# Power-law stress relaxation in an ageing amorphous film

A stressed amorphous film on a substrate relaxes by viscous flow. If the film loses free volume at the same time, its viscosity rises while the stress falls. We derive the viscosity $\eta(t)$, the equation for the film stress $\sigma(t)$, and its solution.

## 1. Premises and conventions

The film lies in the $xy$ plane, with normal $z$. Tensile stress is positive. Strains are small, and $\varepsilon_{ij}$ are tensor components, so the engineering shear strain is $\gamma=2\varepsilon_{xy}$. A dot is a time derivative, and repeated indices are summed. The symbol $\eta$ denotes the shear viscosity.

- **P1. Geometry.** The film is uniform, isotropic and bonded to a rigid substrate. Its upper surface is free. We consider points far from the edges.
- **P2. Isothermal hold.** The temperature $T$ is constant for $t\ge 0$, so the thermal strain is constant. The film stays amorphous. At $t=0$ it carries an equal biaxial stress $\sigma_0$.
- **P3. Maxwell solid.** Elastic and viscous strains add. Young's modulus $E$ and Poisson's ratio $\nu$ are constant. Viscous flow conserves volume.
- **P4. Flow defects.** Flow proceeds by thermally activated shear jumps at independent sites of excess free volume, of number density $n$. The jumps neither create nor destroy these defects. The stress is low enough for the flow to be linear, as specified in section 2.
- **P5. Ageing.** Defects annihilate in pairs, at a rate proportional to $n^2$ and independent of stress. No defects are generated.
- **P6. No densification strain.** The loss of defects changes the viscosity but leaves the stress-free dimensions of the film unchanged. Section 7 lifts this premise.

## 2. Viscosity of the ageing film

**Flow law.** Let one jump in a sample of volume $V$ produce a shear strain $\pm V_a/V$, which defines the activation volume $V_a$. A shear stress $\tau$ does work $\tau V_a$ in a forward jump. For a symmetric barrier, half of this work is done on reaching the top. With $\Gamma$ the jump rate in each direction at zero stress, the forward and backward rates are $\Gamma\exp(\pm\tau V_a/2k_BT)$. Their difference, multiplied by $nV_a$, is the shear rate:

$$\dot\gamma=2nV_a\Gamma\,\sinh\frac{\tau V_a}{2k_BT}.$$

For $|\tau|V_a\ll 2k_BT$ the hyperbolic sine is replaced by its argument. Then $\dot\gamma=\tau/\eta$, with

$$\frac1\eta=An,\qquad A=\frac{V_a^2\,\Gamma}{k_BT}.\tag{1}$$

By P2, $A$ is constant: the fluidity $1/\eta$ is proportional to the defect density.

**Defect loss.** P5, with rate constant $k_a$, reads

$$\dot n=-k_an^2\quad\Longleftrightarrow\quad\frac{d}{dt}\frac1n=k_a .$$

Integration from $n(0)=n_0$ gives

$$\frac1n=\frac1{n_0}+k_at.\tag{2}$$

Insert (2) in (1):

$$\eta(t)=\eta_0+rt,\qquad \eta_0=\frac1{An_0},\qquad r=\frac{k_a}{A}.\tag{3}$$

The ageing rate $r$ is a viscosity per time, so it has the unit of a stress. It is independent of $n_0$: the initial state of the film enters through $\eta_0$.

## 3. Equation for the film stress

**Stress state.** Far from the edges nothing depends on $x$ or $y$. Mechanical equilibrium then gives $\partial\sigma_{iz}/\partial z=0$, and the free surface sets $\sigma_{iz}=0$ through the thickness. By in-plane isotropy,

$$\sigma_{xx}=\sigma_{yy}=\sigma,\qquad\text{all other components zero.}$$

**Elastic strain.** Hooke's law gives

$$\varepsilon^{e}_{xx}=\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{E}=\frac{\sigma}{M},\qquad M=\frac{E}{1-\nu},\tag{4}$$

where $M$ is the biaxial modulus.

**Viscous strain.** In an isotropic, linear, volume-conserving flow the strain rate is proportional to the stress deviator $s_{ij}=\sigma_{ij}-\tfrac13\sigma_{kk}\delta_{ij}$. Simple shear fixes the coefficient, since $\dot\gamma=2\dot\varepsilon^{v}_{xy}=\tau/\eta$:

$$\dot\varepsilon^{v}_{ij}=\frac{s_{ij}}{2\eta}.$$

The mean stress in the film is $2\sigma/3$. Hence $s_{xx}=s_{yy}=\sigma/3$ and $s_{zz}=-2\sigma/3$, and

$$\dot\varepsilon^{v}_{xx}=\dot\varepsilon^{v}_{yy}=\frac{\sigma}{6\eta},\qquad\dot\varepsilon^{v}_{zz}=-\frac{\sigma}{3\eta}.\tag{5}$$

**Constraint.** The substrate holds the total in-plane strain fixed. The thermal strain is constant (P2) and there is no densification strain (P6), so $\dot\varepsilon^{e}_{xx}+\dot\varepsilon^{v}_{xx}=0$. With (4) and (5),

$$\dot\sigma=-\frac{M}{6\eta(t)}\,\sigma.\tag{6}$$

**Energy check.** The elastic energy per volume is $\tfrac12\sigma_{ij}\varepsilon^e_{ij}=\sigma^2/M$. By (6) it changes at the rate $2\sigma\dot\sigma/M=-\sigma^2/3\eta$. The viscous dissipation per volume is $s_{ij}s_{ij}/2\eta=\sigma^2/3\eta$. The stored energy lost equals the energy dissipated, as required when the boundaries do no work.

## 4. Solution

Separate the variables in (6):

$$\ln\frac{\sigma(t)}{\sigma_0}=-\frac M6\int_0^t\frac{dt'}{\eta(t')}.\tag{7}$$

For the viscosity (3) the integral is

$$\int_0^t\frac{dt'}{\eta_0+rt'}=\frac1r\ln\left(1+\frac{rt}{\eta_0}\right).$$

Exponentiation gives the result, valid under P1 to P6:

$$\boxed{\;\sigma(t)=\sigma_0\left(1+\frac{rt}{\eta_0}\right)^{-M/(6r)}\;}\tag{8}$$

Define the initial Maxwell time $t_M$, the ageing time $t_a$ in which the viscosity doubles, and the exponent $m$:

$$t_M=\frac{6\eta_0}{M},\qquad t_a=\frac{\eta_0}{r},\qquad m=\frac{M}{6r}=\frac{t_a}{t_M}.$$

With $u=1+t/t_a=\eta/\eta_0=n_0/n$, equation (8) becomes

$$\frac{\sigma}{\sigma_0}=u^{-m}=\left(\frac{n}{n_0}\right)^{m}.$$

Each halving of the defect density multiplies the stress by $2^{-m}$. The stress keeps its sign and falls in magnitude. The largest shear stress in the film is $|\sigma|/2$, so the linear-flow condition holds throughout if it holds at the start:

$$\xi=\frac{|\sigma_0|V_a}{4k_BT}\ll1.\tag{9}$$

## 5. Consequences

**Short times.** For $t\ll t_a$, expansion of the logarithm gives

$$\ln\frac{\sigma}{\sigma_0}=-\frac{t}{t_M}+\frac{t^2}{2t_Mt_a}-\dots$$

The decay starts at the rate $1/t_M$. In the limit $r\to0$ at fixed $t$, the time $t_a$ diverges and $\sigma=\sigma_0e^{-t/t_M}$, the law for constant viscosity.

**Comparison with the exponential.** Since $\ln(1+x)<x$ for $x>0$, we have $u^{-m}>e^{-t/t_M}$ for $t>0$. The ageing film retains more stress than a film whose viscosity stays at $\eta_0$.

**Long times.** The logarithmic slope is

$$\frac{d\ln|\sigma|}{d\ln t}=-\frac{mt}{t_a+t},$$

which tends to $-m$. For $t\gg t_a$ the decay is the power law $\sigma\simeq\sigma_0(t/t_a)^{-m}$. Its exponent is independent of $\sigma_0$ and $\eta_0$.

**Time to reach a fraction.** Setting $\sigma=f\sigma_0$ in (8), with $0<f<1$, gives

$$t_f=t_a\left(f^{-1/m}-1\right),\tag{10}$$

against $t_M\ln(1/f)$ at constant viscosity.

**Parameters from a stress record.** Equations (3) and (6) give

$$-\frac{\sigma}{\dot\sigma}=t_M+\frac tm.$$

The instantaneous relaxation time is linear in $t$. For known $M$, the intercept yields $\eta_0$ and the slope yields $r$.

**Dependence on age.** Equation (6) is linear, so a stress increment $\Delta\sigma_w$ imposed after a waiting time $t_w$ relaxes independently of the stress already present. Start the integral (7) at $t_w$. After a further time $t'$,

$$\Delta\sigma=\Delta\sigma_w\left(1+\frac{t'}{t_a+t_w}\right)^{-m}.$$

The exponent is unchanged, and the time scale has grown from $t_a$ to $t_a+t_w$.

## 6. Role of the pair kinetics

Replace P5 by first-order loss with the same initial rate, $n=n_0e^{-t/t_a}$. Equation (1) then gives $\eta=\eta_0e^{t/t_a}$, and (7) gives

$$\ln\frac{\sigma}{\sigma_0}=-m\left(1-e^{-t/t_a}\right).$$

The stress now levels off at $\sigma_0e^{-m}$, because the time integral of the fluidity converges. At constant viscosity that integral grows linearly and the decay is exponential. With pair annihilation the fluidity falls as $1/t$, its integral grows logarithmically, and the decay is a power law.

## 7. Condition for omitting densification

Lift P6 and let each lost defect remove a volume $\Omega$. The relative volume change is $-\Omega(n_0-n)$. One third of it appears along each axis as a stress-free strain:

$$\varepsilon^{d}=-\varepsilon_\infty\left(1-\frac1u\right),\qquad\varepsilon_\infty=\frac{\Omega n_0}{3}.$$

The constraint becomes $\dot\sigma/M+\sigma/6\eta+\dot\varepsilon^{d}=0$. In the variable $u$,

$$\frac{d\sigma}{du}+\frac{m\sigma}{u}=\frac{M\varepsilon_\infty}{u^2}.$$

Multiply by the integrating factor $u^m$, which gives $d(u^m\sigma)/du=M\varepsilon_\infty u^{m-2}$. Integrate from $u=1$:

$$\sigma=\sigma_0u^{-m}+M\varepsilon_\infty\,\frac{u^{-m}-u^{-1}}{1-m},\qquad m\ne1.\tag{11}$$

For $m=1$ the second term is $M\varepsilon_\infty(\ln u)/u$. For $\Omega>0$ the added stress is tensile.

The ratio of the second term of (11) to the first has the magnitude $M\varepsilon_\infty(1-u^{m-1})/[(1-m)|\sigma_0|]$. For $m<1$ it rises with time toward the bound

$$\delta=\frac{M\varepsilon_\infty}{(1-m)\,|\sigma_0|}.\tag{12}$$

For $m<1$, therefore, (8) describes a densifying film at all times provided $\delta\ll1$.

## 8. Illustration: amorphous Si film held at 500 °C

Take a model amorphous Si film on a rigid wafer at $T=$ 773 K, obeying P1 to P6. The following parameters are all assumed, and the results are those of the model:

- elastic constants $E=$ 120 GPa and $\nu=$ 0.2;
- initial stress $\sigma_0=$ −400 MPa (compressive);
- initial viscosity $\eta_0=$ 10¹³ Pa s;
- ageing rate $r=$ 100 GPa;
- activation volume $V_a=$ 0.02 nm³.

They give $M=$ 150 GPa, $t_M=$ 400 s, $t_a=$ 100 s and $m=$ 0.250. In (9), $\xi=$ 0.187. At this argument the hyperbolic sine exceeds its linear form by 0.59 %, and the excess falls as the stress relaxes.

The retained fraction $\sigma/\sigma_0$ of the initial stress is plotted against time on a logarithmic axis for three viscosity laws, with $t_M=$ 400 s in all three and $t_a=$ 100 s in the two that include ageing. The curves coincide for $t\ll t_a$ and then separate: at constant viscosity the stress vanishes within a few $t_M$, while with the first-order loss of section 6 it levels off at $e^{-m}=$ 0.779 of its initial value. The result (8) for pair annihilation lies between them and keeps falling slowly, as $t^{-m}$ at long times.

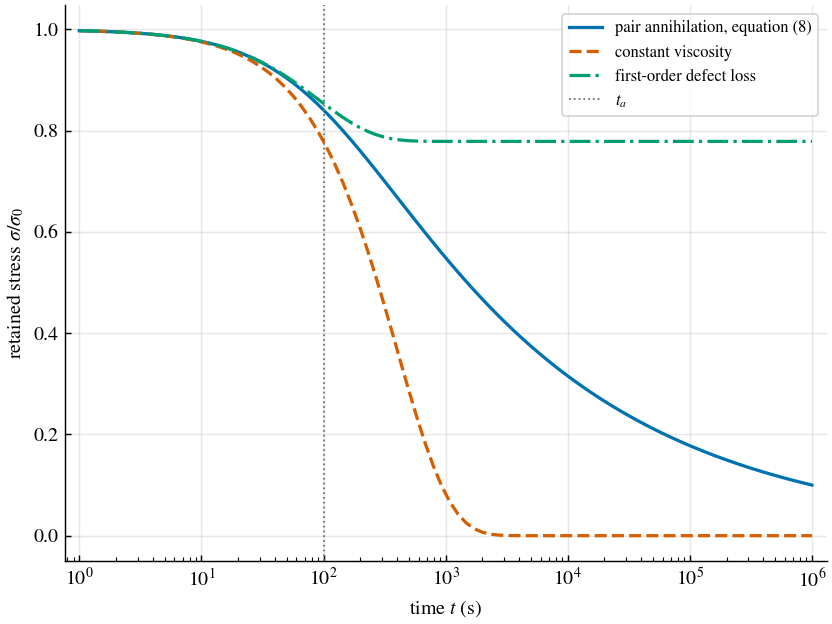

| $t$ (s) | $\eta/\eta_0$ | $\sigma$ from (8) (MPa) | $\sigma_0e^{-t/t_M}$ (MPa) |
|---|---|---|---|
| 60 | 1.60 | −356 | −344 |
| 300 | 4 | −283 | −189 |
| 1200 | 13 | −211 | −19.9 |
| 3600 | 37 | −162 | −0.0494 |

By (10), the stress halves in 1500 s, against 277 s at constant viscosity. It reaches one tenth of its initial value in 1.00 × 10⁶ s, against 921 s.

With an assumed densification strain $\varepsilon_\infty=$ 10⁻⁴, the bound (12) is 5.0 %. Equation (11) then gives −155 MPa at 3600 s, in place of −162 MPa.

Without densification, the ageing film retains 40.5 % of its initial stress after 3600 s. At constant viscosity it would retain 0.012 %.